# Blocking gain of a short-gate SiC static-induction transistor

**Question.** A radio-frequency SiC static-induction transistor blocks because its gates hold a potential saddle between source and drain. At what drain voltage does that saddle stop being a barrier, and how does this voltage move when I change the gate length, the gate spacing, the gate bias, the overall size or the permittivity?

## Model and conventions

I treat one slot between two gates as a two-dimensional, charge-free region with uniform, isotropic permittivity.

- The source is the flat end $x=0$, at potential $0$.
- The drain is the flat end $x=L$, at potential $V_D\ge 0$.
- The gates are the planes $y=\pm W/2$, at potential $-V_G$ with $V_G>0$, along the whole length $L$.
- Built-in steps at the contacts are set to zero, so $V_G$ is the magnitude of the reverse gate bias.

The potential obeys Laplace's equation and the permittivity cancels. I use

$$a=\frac{\pi L}{W},\qquad \xi=\frac{\pi x}{W},\qquad r=\frac{V_D+V_G}{V_G}.$$

The electron barrier, in volts, is $\Phi=-\phi_s$, where $\phi_s$ is the saddle potential. Onset means $\Phi=0$.

## The fundamental mode

I write $\phi=-V_G+u$, so that $u$ vanishes on the gates. It equals $V_G$ at the source and $rV_G$ at the drain. The coefficient of $\cos(\pi y/W)$ in the expansion of a constant 1 across the slot is

$$\frac{2}{W}\int_{-W/2}^{W/2}\cos\frac{\pi y}{W}\,dy=\frac{4}{\pi}.$$

Keeping this mode alone gives

$$u=\frac{4V_G}{\pi}\cos\frac{\pi y}{W}\;\frac{\sinh(a-\xi)+r\sinh\xi}{\sinh a}.$$

On the axis the last factor equals $\cosh\xi-b\sinh\xi$, with

$$b=\frac{\cosh a-r}{\sinh a}.$$

For $0<b<1$ its minimum lies at $\tanh\xi_s=b$ and has the value $\sqrt{1-b^2}$. The potential has a minimum along $x$ and a maximum along $y$ there, so the point is a saddle. The barrier is

$$\Phi=V_G\left[1-\frac{4}{\pi}\sqrt{1-b^2}\right].$$

At zero drain voltage $b=\tanh(a/2)$. Raising $V_D$ lowers $b$ and with it $\Phi$. The barrier reaches zero when $b$ has fallen to

$$s=\sqrt{1-\frac{\pi^2}{16}}.$$

Solving for $r$ gives the onset in the one-mode model:

$$r_0=\cosh a-s\sinh a=\frac{1-s}{2}\,e^{a}+\frac{1+s}{2}\,e^{-a}.$$

The onset lies at positive $V_D$ if $\tanh(a/2)>s$, that is, if $L/W$ exceeds 0.461. For $L$ well above $W$ the second exponential drops out:

$$\boxed{\frac{V_D+V_G}{V_G}=\frac{1-\sqrt{1-\pi^2/16}}{2}\;e^{\pi L/W}}$$

The prefactor is 0.191. The blocking gain is $V_D/V_G=r_0-1$.

## What the higher modes change

The one-mode potential at the centre of the source is $(4/\pi-1)V_G$ instead of zero, so I check the prefactor with all modes. I let $a\to\infty$ at fixed $q=re^{-a}$ and fixed $\xi$. The source modes then sum to an arctangent. Of the drain modes the fundamental survives, because the next one carries $re^{-3a}=qe^{-2a}$. On the axis

$$\frac{u}{V_G}=\frac{4}{\pi}\arctan e^{-\xi}+\frac{8q}{\pi}\sinh\xi.$$

Setting the derivative to zero gives

$$-\frac{2}{\pi\cosh\xi}+\frac{8q}{\pi}\cosh\xi=0,\qquad \cosh\xi_s=\frac{1}{2\sqrt q}.$$

The minimum moves into the source at $q=1/4$, and there the barrier vanishes. The all-mode onset is therefore $r=e^{a}/4$. The one-mode prefactor is 0.762 times the all-mode prefactor. Both have the same exponent, so in a long slot they predict the same factor on $r$ for any change of geometry.

## Reference cell

I take $W=$ 600 nm, $L=$ 900 nm and $V_G=$ 5 V as design values. Then $a=$ 4.71, $r_0=$ 21.2, and the one-mode onset is at $V_D=$ 101 V. The long-slot all-mode expression puts it at 134 V. Below I change one condition at a time and use the one-mode model unless I say otherwise.

## Predictions by reasoning

In the long-slot form, $\ln r_0$ is a constant plus $\pi L/W$. This settles the sign and size of each response before I compute a voltage.

**Gate longer by one tenth.** The drain potential must decay over a longer gated path to reach the saddle, so the onset rises. The exponent gains $a/10$, which multiplies $r_0$ by 1.60.

**Gates farther apart by one tenth.** The decay length $W/\pi$ grows and the drain reaches further in, so the onset falls. The exponent changes from $a$ to $10a/11$, which multiplies $r_0$ by 0.652. Shortening the gate by one tenth would take the exponent to $9a/10$, so that change costs more gain than the widening does.

**Gate bias doubled.** Laplace's equation is linear. If $V_G$ and $V_D$ are both doubled, every potential doubles and a zero barrier stays zero. The onset voltage doubles and the gain stays put.

**Length and spacing both halved.** The ratio $L/W$ is unchanged, so the onset voltage is unchanged. The same potential differences now fall over half the distances, so the fields at corresponding points double.

**Larger permittivity along the channel.** I let the permittivity have principal values $\varepsilon_x$ and $\varepsilon_y$, with an assumed ratio $g=\varepsilon_x/\varepsilon_y=$ 1.05. The equation becomes

$$\varepsilon_x\,\partial_x^2\phi+\varepsilon_y\,\partial_y^2\phi=0,$$

and the fundamental mode varies along $x$ with the constant $\pi/(W\sqrt g)$. This replaces $a$ by $a/\sqrt g$, so the onset falls. To first order in $g-1$ the exponent loses $a(g-1)/2$, which multiplies $r_0$ by 0.889. Scaling both permittivities by a common factor would change nothing.

One correction applies to the geometric and permittivity changes. Since $V_D=(r_0-1)V_G$, the relative change of the onset voltage is $\Delta r_0/(r_0-1)$. This is larger in magnitude than $\Delta r_0/r_0$, so the voltage responds somewhat more strongly than the factors above.

## Calculation

I put each changed value into $r_0=\cosh a-s\sinh a$, with $a/\sqrt g$ in place of $a$ for the last row.

| Change | $r_0$ | Onset $V_D$ (V) | Onset relative to reference |
|---|---|---|---|
| none | 21.2 | 101 | 1 |
| $L$ up by 1/10 | 34.0 | 165 | 1.63 |
| $W$ up by 1/10 | 13.8 | 64.1 | 0.635 |
| $V_G$ doubled | 21.2 | 202 | 2 |
| $L$ and $W$ halved | 21.2 | 101 | 1 |
| $\varepsilon_x/\varepsilon_y$ from 1 to 1.05 | 18.9 | 89.7 | 0.887 |

The signs agree with the reasoning. For the permittivity change, $r_0$ is multiplied by 0.893. This is a smaller loss than the first-order estimate, because $1-1/\sqrt g<(g-1)/2$ for $g>1$.

The plot below shows the one-mode barrier $\Phi$ against $V_D$ at $V_G=$ 5 V, for the reference cell with $L=$ 900 nm and $W=$ 600 nm and for the same cell with either length raised by one tenth. Each curve falls as the drain voltage rises and reaches zero at its onset: 64.1 V for the wider spacing, 101 V for the reference and 165 V for the longer gate.

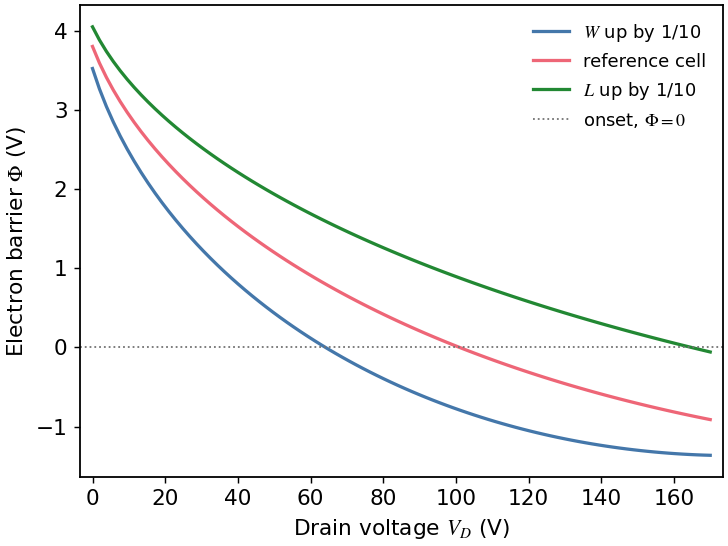

## The same question below onset

I now hold the reference gate bias and set $V_D=$ 50 V. The barrier formula gives $\Phi=$ 1.20 V. The long-slot all-mode axis potential, evaluated at its own minimum, gives 1.28 V.

**Drain raised to 60 V.** A higher $V_D$ lowers $b$, so the barrier falls. Its slope is

$$\frac{d\Phi}{dV_D}=-\frac{4}{\pi}\,\frac{b}{\sqrt{1-b^2}\,\sinh a}.$$

At the starting bias this slope predicts a fall of 0.308 V. Because $b$ is linear in $V_D$ and $\sqrt{1-b^2}$ is concave in $b$, the barrier is convex in $V_D$ and stays above its tangent. The actual fall must be smaller. The full barrier formula gives 0.290 V, leaving 0.912 V.

**Gate longer by one tenth, drain back at 50 V.** In the long-slot limit $b=1-2q$, and the barrier becomes

$$\Phi=V_G\left[1-\frac{8}{\pi}\sqrt{q(1-q)}\right],\qquad q=re^{-a}.$$

The longer gate multiplies $q$ by $e^{-a/10}$, so the barrier rises. If I scale the subtracted term by $e^{-a/20}$ and leave the factor $\sqrt{1-q}$ alone, I get 2.00 V. That factor grows as $q$ shrinks, so the estimate is an upper bound in this limit. The finite-length barrier formula gives 1.94 V, which lies below it.

The drain bias enters $q$ linearly and the gate length enters it exponentially. To hold $q$, and with it the long-slot barrier, while $V_D+V_G$ doubles at fixed $V_G$, I must lengthen the gate by $(W/\pi)\ln 2$, which is 132 nm in this cell.